\section*{Why do the fringes of one gold nanoparticle give me three different sizes?}

I have a radial X-ray scan through the 111 reflection of a single gold particle. The readings are made up for the exercise and rounded as data would be. With $q=2\sin\theta/\lambda$, where $2\theta$ is the scattering angle and $\lambda$ the wavelength, the three nearest minima on each side of the peak are:

\begin{center}
\begin{tabular}{c|cccccc}
$j$ & $-3$ & $-2$ & $-1$ & $1$ & $2$ & $3$ \\
\hline
$q_j$ (nm$^{-1}$) & 3.556 & 3.750 & 3.957 & 4.527 & 4.741 & 4.942
\end{tabular}
\end{center}

Each has an independent standard error $\sigma=0.005$ nm$^{-1}$, and the whole $q$ scale has a calibration uncertainty of 0.2 percent. The full width at half maximum (FWHM) of the peak is $w=0.232\pm0.004$ nm$^{-1}$. The first side maxima reach $0.8\pm0.1$ percent of the peak.

According to the Laue function, a crystal of thickness $L$ has fringes spaced by $1/L$, a central lobe $2/L$ wide and a FWHM of $0.886/L$. The mean spacing of my outer minima gives $L=4.90$ nm, the central lobe gives 3.51 nm, and the FWHM gives 3.82 nm. Which is the size? And how do I get the lattice parameter and the error bars?

\section*{Answer}

Your three rules belong to a block with two faces parallel to the $(111)$ planes, and your readings fit a sphere. The way to see this is to calculate the line profile for both shapes and fit each to the minima.

\subsection*{Every node carries the shape transform}

Assume single scattering of a coherent plane wave by a rigid, unstrained fcc lattice of identical atoms, with no instrumental broadening. Take the intensities as already divided by the squared atomic form factor and the polarization factor.

The primitive vectors $\mathbf a_i$ and reciprocal vectors $\mathbf b_i$ obey $\mathbf a_i\cdot\mathbf b_k=\delta_{ik}$, with no factor $2\pi$. For a cube edge $a$ the primitive cell has volume $v=a^3/4$. Choose the basis so that $\mathbf b_1$ is your 111 node, of length $g=\sqrt3/a$.

Let $\Theta(\mathbf r)$ be 1 inside the particle and 0 outside. The crystal is $\Theta$ times the infinite lattice of points $\mathbf T$, and that lattice has a Fourier series over the reciprocal nodes $\mathbf G$:
\begin{equation}
\sum_{\mathbf T}\delta(\mathbf r-\mathbf T)=\frac1v\sum_{\mathbf G}e^{-2\pi i\,\mathbf G\cdot\mathbf r}.
\end{equation}
Multiplying by $\Theta(\mathbf r)\,e^{2\pi i\,\mathbf q\cdot\mathbf r}$ and integrating gives the amplitude
\begin{equation}\label{eq:conv}
A(\mathbf q)=\sum_{\mathbf T}\Theta(\mathbf T)\,e^{2\pi i\,\mathbf q\cdot\mathbf T}
=\frac1v\sum_{\mathbf G}S(\mathbf q-\mathbf G),
\end{equation}
where
\begin{equation}
S(\mathbf s)=\int\Theta(\mathbf r)\,e^{2\pi i\,\mathbf s\cdot\mathbf r}\,d^3r .
\end{equation}
This is the convolution theorem: each node is replaced by a copy of the shape transform $S$. The position of a node measures the lattice, and the profile around it measures the particle.

\subsection*{A block}

Take a block of $N_1\times N_2\times N_3$ primitive cells. Its two faces spanned by $\mathbf a_2$ and $\mathbf a_3$ are perpendicular to $\mathbf b_1$ and hence parallel to the $(111)$ planes. Write $\mathbf q=\sum_i h_i\mathbf b_i$. The lattice sum in \eqref{eq:conv} factorizes into three geometric series, which give the Laue interference function
\begin{equation}
|A|^2=\prod_{i=1}^3\Lambda_{N_i}(h_i),\qquad
\Lambda_N(h)=\left|\sum_{n=0}^{N-1}e^{2\pi i nh}\right|^2=\frac{\sin^2\pi Nh}{\sin^2\pi h}.
\end{equation}
At integer $h$ all terms are in phase, so the peak is $N^2$. When the squared sum is integrated over one period, the cross terms vanish and the $N$ diagonal terms leave the area $N$. The zeros lie at offsets $\Delta h=n/N$ from a peak, with $n$ an integer that is no multiple of $N$.

For $N\to\infty$ at fixed $y=\pi N\Delta h$, the ratio $\Lambda_N/N^2$ tends to $(\sin y/y)^2$. This falls to one half at $y=1.392$, so the FWHM in $h$ is $0.886/N$ in that limit. Its first side maximum, at the root $y=4.493$ of $\tan y=y$, has the height $1/(1+y^2)$, or 4.7 percent. Since $|\sin\pi\Delta h|\le|\pi\Delta h|$, the side maximum for a finite $N\ge3$ is at least this high.

Your scan runs along $\mathbf b_1$. The thickness across the lattice planes is $L=N_1/g$, and the minima lie at $q=g\pm n/L$. This gives your three rules.

\subsection*{A sphere}

Cut a sphere of radius $R$, diameter $D=2R$ and volume $V$ into discs perpendicular to $\mathbf s$. Two integrations by parts give
\begin{equation}
S(s)=\int_{-R}^{R}\pi(R^2-z^2)\,e^{2\pi isz}\,dz=V\,\Phi(x),
\end{equation}
\begin{equation}
\Phi(x)=\frac{3(\sin x-x\cos x)}{x^3},\qquad x=2\pi sR .
\end{equation}
As a premise of the sphere model, I keep the term of the scanned node in \eqref{eq:conv} and drop the others. The normalized intensity is then $\Phi^2$, with $s=|q-g|$. It has three features to compare with your data:

\begin{itemize}
\item The zeros solve $\tan x=x$, giving $x_1=4.493$, $x_2=7.725$ and $x_3=10.904$. The minima lie at $q=g\pm x_n/(\pi D)$.
\item The half maximum is at $x=1.815$, so $w=1.155/D$.
\item The first side maximum follows from $\Phi'=0$, that is $(x^2-3)\sin x+3x\cos x=0$. It lies at $x=5.763$ and reaches 0.74 percent.
\end{itemize}

\subsection*{Inverting the minima}

Both shapes predict a straight line,
\begin{equation}
q_j=g+u\,\xi_j ,
\end{equation}
with $\xi_{\pm n}=\pm n$ and $u=1/L$ for the block, and $\xi_{\pm n}=\pm x_n/\pi$ and $u=1/D$ for the sphere. Treat $g$ and $u$ as continuous parameters and minimize $\chi^2=\sum_j(q_j-g-u\xi_j)^2/\sigma^2$. Because $\sum_j\xi_j=0$, the two normal equations decouple:
\begin{equation}\label{eq:fit}
g=\frac16\sum_jq_j,\qquad u=\frac1Q\sum_j\xi_jq_j,\qquad Q=\sum_j\xi_j^2 .
\end{equation}
Both shapes give $g=4.2455$ nm$^{-1}$, but they differ in size and in quality of fit:

\begin{center}
\begin{tabular}{l|ccc}
shape & $Q$ & $1/u$ (nm) & $\chi^2$ \\
\hline
block & 28 & 4.17 & 241 \\
sphere & 40.28 & 5.00 & 3.2
\end{tabular}
\end{center}

With six readings and two parameters, a correct model has an expected $\chi^2$ of 4. This block is rejected, and the sphere is consistent with the readings. Its parameters, including the number of atoms $N_{\rm at}=V/v$, are
\begin{equation}\label{eq:par}
a=\frac{\sqrt3}{g},\qquad D=\frac1u,\qquad
N_{\rm at}=\frac{2\pi}{9\sqrt3}\left(\frac gu\right)^3 .
\end{equation}

\subsection*{How the errors carry through}

The estimates \eqref{eq:fit} are linear in the data. Reading errors $\delta q_j$ therefore produce $\delta g=\sum_j\delta q_j/6$ and $\delta u=\sum_j\xi_j\,\delta q_j/Q$. Squaring and averaging with $\langle\delta q_j\,\delta q_k\rangle=\sigma^2\delta_{jk}$ gives
\begin{equation}
\sigma_g=\frac{\sigma}{\sqrt6},\qquad
\sigma_u=\frac{\sigma}{\sqrt Q},\qquad
\langle\delta g\,\delta u\rangle=\frac{\sigma^2}{6Q}\sum_j\xi_j=0 .
\end{equation}
The relative errors are 0.048 percent for $g$ and 0.39 percent for $u$.

A calibration error multiplies every $q_j$, and hence both $g$ and $u$, by the same factor $1+\epsilon$. To first order in the errors, \eqref{eq:par} gives
\begin{equation}
\frac{\delta a}{a}=-\frac{\delta g}{g}-\epsilon,\qquad
\frac{\delta D}{D}=-\frac{\delta u}{u}-\epsilon,\qquad
\frac{\delta N_{\rm at}}{N_{\rm at}}=3\left(\frac{\delta g}{g}-\frac{\delta u}{u}\right).
\end{equation}
Take $\epsilon$ to be independent of the reading errors, with standard deviation $\sigma_\epsilon$ equal to your 0.2 percent. The variances then add:
\begin{equation}
\begin{aligned}
(\sigma_a/a)^2&=(\sigma_g/g)^2+\sigma_\epsilon^2,\\
(\sigma_D/D)^2&=(\sigma_u/u)^2+\sigma_\epsilon^2,\\
(\sigma_N/N_{\rm at})^2&=9\left[(\sigma_g/g)^2+(\sigma_u/u)^2\right].
\end{aligned}
\end{equation}
Calibration is the larger contribution for $a$, reading error is the larger one for $D$, and calibration cancels from the atom count. Within the sphere model your readings give
\begin{equation}
\begin{aligned}
a&=(0.4080\pm0.0008)\ \text{nm},\\
D&=(4.996\pm0.022)\ \text{nm},\\
N_{\rm at}&=3845\pm46.
\end{aligned}
\end{equation}

\subsection*{Checks, and your three sizes}

The width and the side maxima did not enter the fit. The width gives $D=1.155/w=4.98\pm0.09$ nm, where the relative error is that of $w$, since the calibration is common to both determinations. This agrees with the fitted diameter within one standard error. So does your side maximum with the sphere's 0.74 percent, whereas a block with two faces parallel to the $(111)$ planes requires at least 4.7 percent.

Applied to a sphere, your spacing, lobe and width rules return
\begin{equation}
\frac{2\pi D}{x_3-x_1},\qquad \frac{\pi D}{x_1},\qquad 0.767\,D ,
\end{equation}
the last factor being the ratio of the two FWHM constants. For the fitted $D$ these are 4.90, 3.49 and 3.83 nm. One diameter thus reproduces all three of your sizes to within one percent.

Fitting both shapes to the minima also shows why no single block thickness can do the same. The plot gives the normalized amplitudes, whose squares are the intensities, against $s=|q-g|$: $\Phi(\pi sD)$ for the sphere with $D=5.00$ nm and $\sin(\pi sL)/(\pi sL)$ for the block with $L=4.17$ nm, with your minima from both sides of the peak marked at zero amplitude in three nearly coincident pairs. The sphere crosses zero at each pair, whereas the evenly spaced zeros of the block fall short of the first two pairs and overshoot the third.

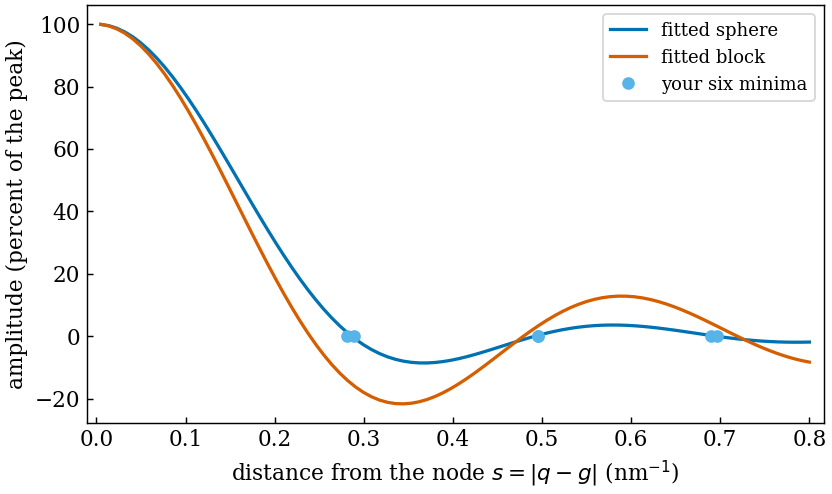

Finally, an ellipsoid is the image of the unit sphere under a linear map $M$. Changing variables in $S$ gives $V\Phi(2\pi s\,|M^{\mathsf T}\mathbf n|)$ along a unit vector $\mathbf n$, and $2|M^{\mathsf T}\mathbf n|$ is the extent of the ellipsoid along $\mathbf n$. Every ellipsoid with the extent $D$ along $[111]$ therefore gives the same normalized scan. Your data measure that extent, and the atom count rests on the further premise that the particle is equally wide in all directions.